\section*{The Kohn--Sham potential of a one-orbital system}

\subsection*{Model and result}

A shallow donor that binds two electrons is a D$^-$ centre. We model it as a fixed point charge $+e$ in a uniform medium of relative permittivity $\kappa$, with the electrons in one isotropic parabolic band of effective mass $m^*$. Lengths and energies are measured in the units
\begin{equation}
a^*=\kappa\,\frac{m_e}{m^*}\,a_0,\qquad E^*=\frac{m^*}{m_e\kappa^2}\,\mathrm{Ha},
\end{equation}
where $m_e$ is the electron mass, $a_0$ the Bohr radius and Ha the hartree. The assumed values $m^*/m_e=0.2$ and $\kappa=12$ give $a^*=3.18$ nm and $E^*=37.8$ meV. All values in nm and meV below belong to this model. With $m^*=m_e$ and $\kappa=1$ the same equations describe the H$^-$ ion with a fixed nucleus.

In these units the Hamiltonian is
\begin{equation}\label{eq:H}
\hat H=\hat h(\mathbf r)+\hat h(\mathbf r')+\frac{1}{|\mathbf r-\mathbf r'|},\qquad \hat h=-\tfrac12\nabla^2+v,
\end{equation}
with $v=-1/r$ for the donor. A potential here means the potential energy of an electron. In a spin singlet the spatial wave function $\Psi(\mathbf r,\mathbf r')$ is symmetric. We normalise it to one, so that the density
\begin{equation}\label{eq:n}
n(\mathbf r)=2\int|\Psi(\mathbf r,\mathbf r')|^2\,d^3r'
\end{equation}
integrates to two. The gradient $\nabla$ acts on $\mathbf r$. We take $n$ to be positive, smooth away from the donor, and decaying fast enough for surface terms to vanish. The Hartree potential and energy are
\begin{equation}\label{eq:hartree}
v_H(\mathbf r)=\int\frac{n(\mathbf r')}{|\mathbf r-\mathbf r'|}\,d^3r',\qquad E_H=\frac12\int n\,v_H\,d^3r .
\end{equation}

The Kohn--Sham system is a pair of non-interacting electrons in a local potential $v_s$, chosen so that their ground state has the same density $n$. Its kinetic energy is $T_s$ and its occupied level is $\varepsilon$. We shall derive twice that
\begin{equation}\label{eq:split}
v_s=v+v_H+v_{xc}+\text{constant},
\end{equation}
where $v_{xc}$ is the exchange-correlation potential, that
\begin{equation}\label{eq:main}
T_s=\int\frac{|\nabla n|^2}{8n}\,d^3r,\qquad v_s=\varepsilon+\frac{\nabla^2\sqrt n}{2\sqrt n},
\end{equation}
and that the exchange energy and potential are
\begin{equation}\label{eq:x}
E_x=-\tfrac12E_H,\qquad v_x=-\tfrac12v_H .
\end{equation}
The first route varies energy functionals of the density. The second factorises the wave function in the Schr\"odinger equation and takes no functional derivative. Both use the normalised function $\varphi=\sqrt{n/2}$.

\subsection*{Route 1: the Euler equations}

\paragraph{Two minimum principles.}
Let $\hat T$ be the kinetic energy of the pair and $\hat W$ its repulsion. Searching over all singlets with a prescribed density defines
\begin{equation}
F[n]=\min_{\Psi\to n}\langle\hat T+\hat W\rangle,\qquad T_s[n]=\min_{\Psi\to n}\langle\hat T\rangle .
\end{equation}
The exchange-correlation energy is defined as $E_{xc}=F-T_s-E_H$, and $v_{xc}=\delta E_{xc}/\delta n$. A functional derivative is the coefficient of $\delta n(\mathbf r)$ in the integral that gives the first-order change of the functional. Since $E_H$ is a symmetric quadratic form in $n$, its derivative is $v_H$.

By the variational principle, the interacting ground-state density minimises $F[n]+\int vn\,d^3r$. The same density minimises $T_s[n]+\int v_sn\,d^3r$, by the definition of $v_s$. With Lagrange multipliers $\mu$ and $\mu_s$ for the constraint $\int n\,d^3r=2$, the two Euler equations are
\begin{equation}\label{eq:euler}
\frac{\delta F}{\delta n}+v=\mu,\qquad \frac{\delta T_s}{\delta n}+v_s=\mu_s .
\end{equation}
Insert $F=T_s+E_H+E_{xc}$ in the first and subtract it from the second. The kinetic derivatives are evaluated at the same density and cancel, leaving
\begin{equation}
v_s=v+v_H+v_{xc}+(\mu_s-\mu).
\end{equation}
This is Eq.~\eqref{eq:split}.

\paragraph{The kinetic functional.}
Differentiating Eq.~\eqref{eq:n} gives $\nabla n=4\,\mathrm{Re}\int\Psi^*\nabla\Psi\,d^3r'$. The Cauchy--Schwarz inequality then gives
\begin{equation}
|\nabla n|^2\le16\int|\Psi|^2d^3r'\int|\nabla\Psi|^2d^3r'=8n\int|\nabla\Psi|^2d^3r' .
\end{equation}
By symmetry the two electrons contribute equally to the kinetic energy, so
\begin{equation}\label{eq:bound}
\langle\hat T\rangle=\iint|\nabla\Psi|^2\,d^3r\,d^3r'\ge\int\frac{|\nabla n|^2}{8n}\,d^3r .
\end{equation}
Equality requires $\nabla\Psi=\Psi\,\nabla n/(2n)$, which means that $\Psi/\varphi(\mathbf r)$ is independent of $\mathbf r$. Symmetry and normalisation then fix $\Psi=\varphi(\mathbf r)\varphi(\mathbf r')$ up to a phase. This product has density $n$ and reaches the bound. It is therefore the minimiser, and the right side of Eq.~\eqref{eq:bound} is $T_s[n]$.

\paragraph{Its derivative.}
Change $n$ by $\delta n$, keep the first order, and integrate the term in $\nabla\delta n$ by parts:
\begin{equation}
\begin{aligned}
\delta T_s&=\int\left[\frac{\nabla n\cdot\nabla\delta n}{4n}-\frac{|\nabla n|^2}{8n^2}\,\delta n\right]d^3r\\
&=\int\left[-\frac{\nabla^2n}{4n}+\frac{|\nabla n|^2}{8n^2}\right]\delta n\,d^3r .
\end{aligned}
\end{equation}
The chain rule gives
\begin{equation}\label{eq:chain}
\frac{\nabla^2\sqrt n}{2\sqrt n}=\frac{\nabla^2n}{4n}-\frac{|\nabla n|^2}{8n^2}=-\frac{\delta T_s}{\delta n}.
\end{equation}
The second Euler equation thus reads $v_s=\mu_s+\nabla^2\sqrt n/(2\sqrt n)$. Multiplied by $\varphi$, it becomes $-\frac12\nabla^2\varphi+v_s\varphi=\mu_s\varphi$. The multiplier $\mu_s$ is therefore the level $\varepsilon$, which completes Eq.~\eqref{eq:main}.

\paragraph{Exchange.}
The exchange energy is defined as the repulsion in the state that minimises $\langle\hat T\rangle$, less the Hartree energy. Since $\varphi^2=n/2$,
\begin{equation}
E_x=\frac14\iint\frac{n(\mathbf r)n(\mathbf r')}{|\mathbf r-\mathbf r'|}\,d^3r\,d^3r'-E_H=\tfrac12E_H-E_H=-\tfrac12E_H .
\end{equation}
This holds for each two-electron singlet density, so it may be differentiated within that set. The result is $v_x=-v_H/2$, with the free constant chosen to make $v_x$ vanish at infinity. This is Eq.~\eqref{eq:x}. The sum $v_H+v_x$ is the electrostatic potential of one electron in $\varphi$: exchange removes the repulsion of each electron by its own charge cloud. The remainder $v_c=v_{xc}-v_x$ is the correlation potential.

\subsection*{Route 2: factorising the wave function}

\paragraph{The conditional amplitude.}
Let $\Psi$ be the bound ground state of Eq.~\eqref{eq:H}, with energy $E_2$, and let $E_1$ be the lowest eigenvalue of $\hat h$. By the nodeless ground-state theorem for Schr\"odinger operators, $\Psi$ is non-degenerate and can be taken positive. It is then symmetric and belongs to a singlet. Write
\begin{equation}\label{eq:factor}
\Psi(\mathbf r,\mathbf r')=\varphi(\mathbf r)\,\Phi(\mathbf r'|\mathbf r),\qquad \int\Phi^2\,d^3r'=1 .
\end{equation}
The normalisation follows from Eq.~\eqref{eq:n} and holds at each $\mathbf r$. Thus $\Phi^2$ is the probability density of the second electron when the first is at $\mathbf r$. Differentiating the normalisation once, and then again, gives
\begin{equation}\label{eq:norm}
\int\Phi\nabla\Phi\,d^3r'=0,\qquad \int\Phi\nabla^2\Phi\,d^3r'=-\int|\nabla\Phi|^2d^3r' .
\end{equation}

\paragraph{Projection.}
Insert the product in $\hat H\Psi=E_2\Psi$, multiply by $\Phi$ and integrate over $\mathbf r'$. The kinetic operator of the first electron produces
\begin{equation}
\nabla^2(\varphi\Phi)=\Phi\nabla^2\varphi+2\nabla\varphi\cdot\nabla\Phi+\varphi\nabla^2\Phi .
\end{equation}
By Eq.~\eqref{eq:norm}, the middle term drops out and the last becomes a multiplicative potential. The other parts of $\hat H$ do not differentiate $\varphi$. Subtracting $E_1\varphi$ from both sides leaves
\begin{equation}\label{eq:orbital}
\left[-\tfrac12\nabla^2+v+v_{\rm cond}+v_{\rm kin}+v_{\rm rem}\right]\varphi=(E_2-E_1)\,\varphi ,
\end{equation}
where
\begin{equation}\label{eq:parts}
\begin{aligned}
v_{\rm cond}(\mathbf r)&=\int\frac{\Phi^2}{|\mathbf r-\mathbf r'|}\,d^3r',\\
v_{\rm kin}(\mathbf r)&=\frac12\int|\nabla\Phi|^2\,d^3r',\\
v_{\rm rem}(\mathbf r)&=\int\Phi\,[\hat h(\mathbf r')-E_1]\,\Phi\,d^3r' .
\end{aligned}
\end{equation}
The first term is the repulsion from the second electron's conditional charge cloud. The second is the kinetic cost of changing that cloud as the first electron moves. The third is the mean excitation energy of the remaining electron, which is non-negative by the variational principle.

\paragraph{Identifying the Kohn--Sham system.}
Call the total potential in Eq.~\eqref{eq:orbital} $w$, and put $\varepsilon=E_2-E_1$. We must show that $\varphi$ is the lowest state in $w$. As $\varphi$ is positive, any real trial orbital can be written as $\chi=\varphi f$. Using Eq.~\eqref{eq:orbital} and integrating by parts gives
\begin{equation}
\int\chi\left[-\tfrac12\nabla^2+w-\varepsilon\right]\chi\,d^3r=\frac12\int\varphi^2|\nabla f|^2\,d^3r\ge0 ,
\end{equation}
and the integral is zero just when $f$ is constant. Two non-interacting electrons in $w$ therefore both occupy $\varphi$, with density $2\varphi^2=n$. Hence $w$ is a Kohn--Sham potential $v_s$.

Dividing Eq.~\eqref{eq:orbital} by $\varphi$ gives $v_s=\varepsilon+\nabla^2\varphi/(2\varphi)$. The kinetic energy of the two electrons is $\int|\nabla\varphi|^2d^3r$, and $|\nabla\varphi|^2=|\nabla n|^2/(8n)$. These are the two statements of Eq.~\eqref{eq:main}. The same division applies to any other local potential with ground state $\varphi$, so the density fixes $v_s$ up to a constant. Equation~\eqref{eq:split} follows with the explicit expression
\begin{equation}\label{eq:vxc}
v_{xc}=v_{\rm cond}-v_H+v_{\rm kin}+v_{\rm rem}.
\end{equation}

\paragraph{Exchange.}
On this route, Hartree plus exchange is defined as the part of first order in the repulsion at fixed density. Multiply the repulsion by $\lambda$, and replace $v$ by a potential $v_\lambda$ that keeps $n$ unchanged. Choose its constant to keep $E_2-E_1$ unchanged too. Then $v_s$ is the same for all $\lambda$, and Eq.~\eqref{eq:orbital} gives
\begin{equation}
v_s-v_\lambda=\lambda v_{\rm cond}+v_{\rm kin}+v_{\rm rem},
\end{equation}
with the three terms evaluated for the amplitude $\Phi_\lambda$ and the one-electron Hamiltonian $\hat h_\lambda$.

At $\lambda=0$ the ground state is $\varphi(\mathbf r)\varphi(\mathbf r')$, so $\Phi_\lambda=\varphi(\mathbf r')+O(\lambda)$. It follows that $v_{\rm cond}=v_H/2+O(\lambda)$. The gradient $\nabla\Phi_\lambda$ is of order $\lambda$, which makes $v_{\rm kin}$ of order $\lambda^2$. For the last term, let $\chi_\lambda$ be the normalised ground state of $\hat h_\lambda$. The operator $\hat h_\lambda-E_1$ annihilates it, so $v_{\rm rem}$ is a quadratic form in $\Phi_\lambda-\chi_\lambda$. Both functions reduce to $\varphi(\mathbf r')$ at $\lambda=0$, so $v_{\rm rem}$ is also of order $\lambda^2$. Therefore
\begin{equation}
v_s-v_\lambda=\tfrac12\lambda v_H+O(\lambda^2),\qquad
\langle\lambda\hat W\rangle=\frac\lambda2\int n\,v_{\rm cond}\,d^3r=\tfrac12\lambda E_H+O(\lambda^2).
\end{equation}
The coefficients of $\lambda$ are $v_H+v_x$ and $E_H+E_x$. Subtracting the Hartree parts gives Eq.~\eqref{eq:x} again.

\subsection*{What each route assumes}

Both routes assume two electrons in a singlet, a local spin-independent external potential, no magnetic field, and a positive density with the smoothness and decay stated above. The electron number and the spin enter where both electrons are placed in the one orbital $\varphi$.

Route 1 assumes that the minima defining $F$ and $T_s$ are attained. It also assumes that $n$ is a ground-state density both with and without the repulsion, and that $F$ is differentiable there for variations that conserve the electron number. Such variations integrate to zero, so they leave a constant in each derivative undetermined. The route needs no knowledge of the interacting wave function, and its expressions for $T_s$, $v_s-\varepsilon$, $E_x$ and $v_x$ can be evaluated from a density alone.

Route 2 assumes a bound ground-state eigenfunction, regular enough for differentiation under the integrals in Eq.~\eqref{eq:norm}. It constructs the Kohn--Sham potential, so its existence is not a premise, and it needs no differentiability of $F$. Its exchange step further assumes that $v_\lambda$ exists and that it and the ground states can be expanded about $\lambda=0$. In return, the route expresses $v_{xc}$ through the wave function. With the constant as in Eq.~\eqref{eq:orbital}, it also identifies $-\varepsilon$ with the energy needed to remove one electron.

When both sets of premises hold, both versions of $v_{xc}$ equal $v_s-v-v_H$ up to a constant. Equation~\eqref{eq:vxc} is then the functional derivative of $E_{xc}$, up to a constant.

\subsection*{Application to a Chandrasekhar-type density}

\paragraph{The density.}
Give the donor one compact and one diffuse orbital, of the form $f_\zeta=(\zeta^3/\pi)^{1/2}e^{-\zeta r}$, with the assumed exponents $\alpha=1.04$ and $\beta=0.28$. The Chandrasekhar-type trial function is
\begin{equation}
\Psi=\frac{f_\alpha(r)f_\beta(r')+f_\beta(r)f_\alpha(r')}{\sqrt{2(1+S^2)}},\qquad S=\frac{8(\alpha\beta)^{3/2}}{(\alpha+\beta)^3}=0.547,
\end{equation}
where $S$ is the overlap of the orbitals. In terms of the unit charge clouds $g_q=q^3e^{-qr}/(8\pi)$, we have $f_\zeta^2=g_{2\zeta}$ and $f_\alpha f_\beta=Sg_{\alpha+\beta}$. Equation~\eqref{eq:n} gives
\begin{equation}
n=\frac{f_\alpha^2+2Sf_\alpha f_\beta+f_\beta^2}{1+S^2}=\sum_{k=1}^3N_k\,g_{q_k},
\end{equation}
with $q_k=2\alpha,\ \alpha+\beta,\ 2\beta$ and $N_k=(1,\ 2S^2,\ 1)/(1+S^2)$. Poisson's equation gives the potential $u_q$ of a cloud, and integrating $g_pu_q$ gives the repulsion $J$ of two clouds:
\begin{equation}
u_q=\frac{1-e^{-qr}}{r}-\frac q2e^{-qr},\qquad J(p,q)=\frac{pq\,(p^2+3pq+q^2)}{2(p+q)^3}.
\end{equation}
Hence $v_H=\sum_kN_ku_{q_k}$ and $E_H=\frac12\sum_{j,k}N_jN_kJ(q_j,q_k)$. The values are $E_H=26.53$ meV and $E_x=-13.27$ meV.

The kinetic matrix element between the two orbitals is $\alpha\beta S/2$, and the mean of $1/r$ in $g_q$ is $q/2$. The trial state therefore has donor attraction $-(\alpha+\beta)$ and
\begin{equation}
\langle\hat T\rangle=\frac{\frac12(\alpha^2+\beta^2)+\alpha\beta S^2}{1+S^2},\qquad
\langle\hat W\rangle=\frac{J(q_1,q_3)+S^2J(q_2,q_2)}{1+S^2}.
\end{equation}
The total is $-0.5133\,E^*$, which lies 0.50 meV below the one-electron threshold $E_1=-\frac12E^*$. By the variational principle the second electron is bound, as Route 2 requires.

\paragraph{The potential.}
Define the local averages $M_j(r)=\sum_kq_k^jN_kg_{q_k}/n$, so that $dn/dr=-M_1n$ and $d^2n/dr^2=M_2n$. With the radial Laplacian $d^2/dr^2+(2/r)\,d/dr$, Eqs.~\eqref{eq:main} and \eqref{eq:chain} become
\begin{equation}\label{eq:model}
T_s=\frac18\int nM_1^2\,d^3r,\qquad v_s=\varepsilon+\frac{M_2}{4}-\frac{M_1^2}{8}-\frac{M_1}{2r}.
\end{equation}
Far from the donor the most diffuse cloud dominates, and $M_j$ tends exponentially to $(2\beta)^j$. Choosing $v_s$ to vanish at infinity then fixes $\varepsilon=-\beta^2/2$, or −1.48 meV, and leaves the tail $-\beta/r$. Near the donor $v_s$ behaves as $-Z_0/r$, with $Z_0=M_1(0)/2=0.978$. The table lists the potentials in meV, together with the residual $\Delta=v_s+1/r-v_H-v_x$.

\begin{center}
\begin{tabular}{cccccc}
\hline
$r/a^*$ & $r$ (nm) & $v_s$ & $v_H$ & $v_x$ & $\Delta$\\
\hline
$1/2$ & 1.59 & $-54.79$ & $45.86$ & $-22.93$ & $-2.13$\\
$1$ & 3.18 & $-18.27$ & $39.18$ & $-19.59$ & $-0.06$\\
$3$ & 9.53 & $0.98$ & $21.46$ & $-10.73$ & $2.85$\\
$8$ & 25.4 & $-1.18$ & $9.31$ & $-4.66$ & $-1.11$\\
\hline
\end{tabular}
\end{center}

\paragraph{A link between the routes.}
Equations~\eqref{eq:factor} and \eqref{eq:norm} hold for a positive trial function too. Inserted in the kinetic integral of Eq.~\eqref{eq:bound}, they give
\begin{equation}
\langle\hat T\rangle=T_s+\int n\,v_{\rm kin}\,d^3r .
\end{equation}
The term $v_{\rm kin}$ of Route 2 thus measures the gap in the inequality of Route 1. Here $\langle\hat T\rangle=19.41$ meV, and quadrature of Eq.~\eqref{eq:model} gives $T_s=18.59$ meV. The gap is 0.82 meV.

\paragraph{Meaning of the residual.}
For the ground-state density of the donor, $\Delta$ would be the correlation potential up to a constant. Kato's cusp theorem requires that density to obey $dn/dr=-2n$ at the origin, that is, $Z_0=1$. The trial density has $Z_0<1$, so it is not that ground-state density. If it is the interacting ground-state density of another potential $\tilde v$, Eq.~\eqref{eq:split} gives
\begin{equation}
\Delta=v_c+\left(\tilde v+\frac1r\right)+\text{constant}.
\end{equation}
The residual, which behaves as $(1-Z_0)/r$ near the donor and as $-\beta/r$ far away, then combines correlation with the difference between $\tilde v$ and the donor potential. The tabulated $v_s$ and $v_x$ are the Kohn--Sham and exchange potentials of the trial density itself, because Eqs.~\eqref{eq:main} and \eqref{eq:x} do not contain the external potential.

The Kohn--Sham potential of the trial density rises to a low positive barrier near $r=3a^*$ before it joins the tail $-\beta/r$, whereas the sum $-1/r+v_H+v_x$ of the donor, Hartree and exchange potentials stays negative and vanishes exponentially. The figure shows these curves from $r=a^*$ outwards for $\alpha=1.04$ and $\beta=0.28$, together with the residual $\Delta$, which supplies both the barrier and the tail.

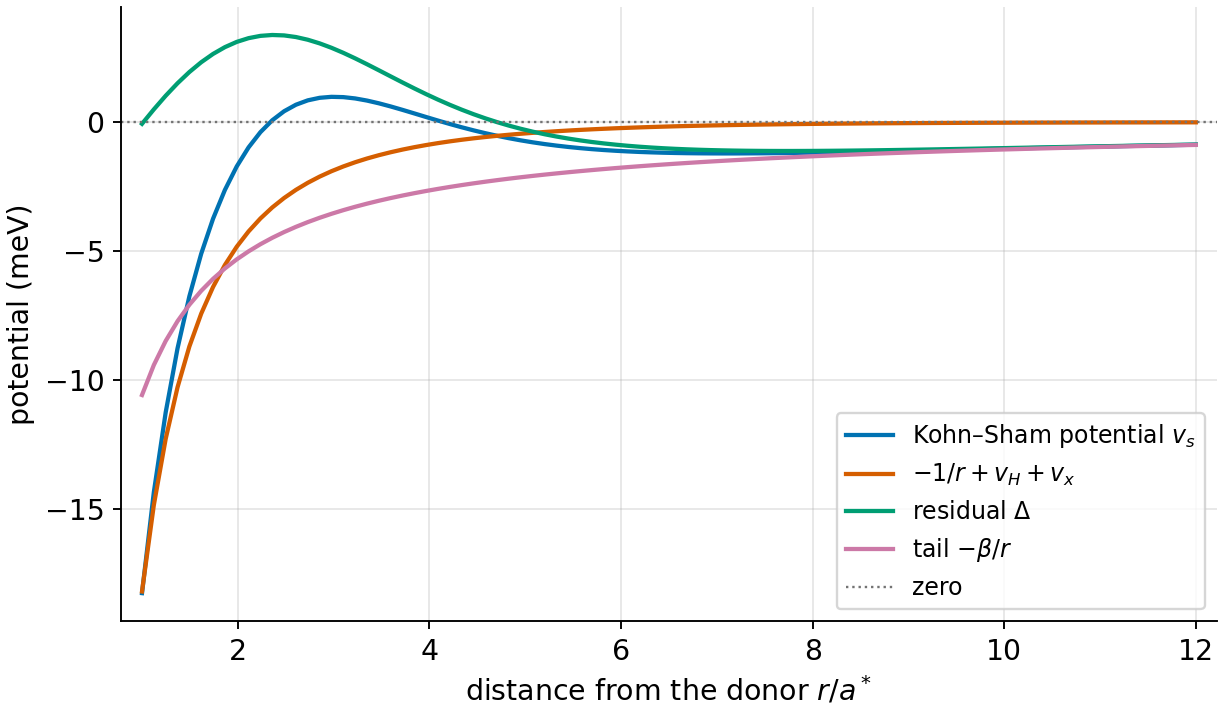

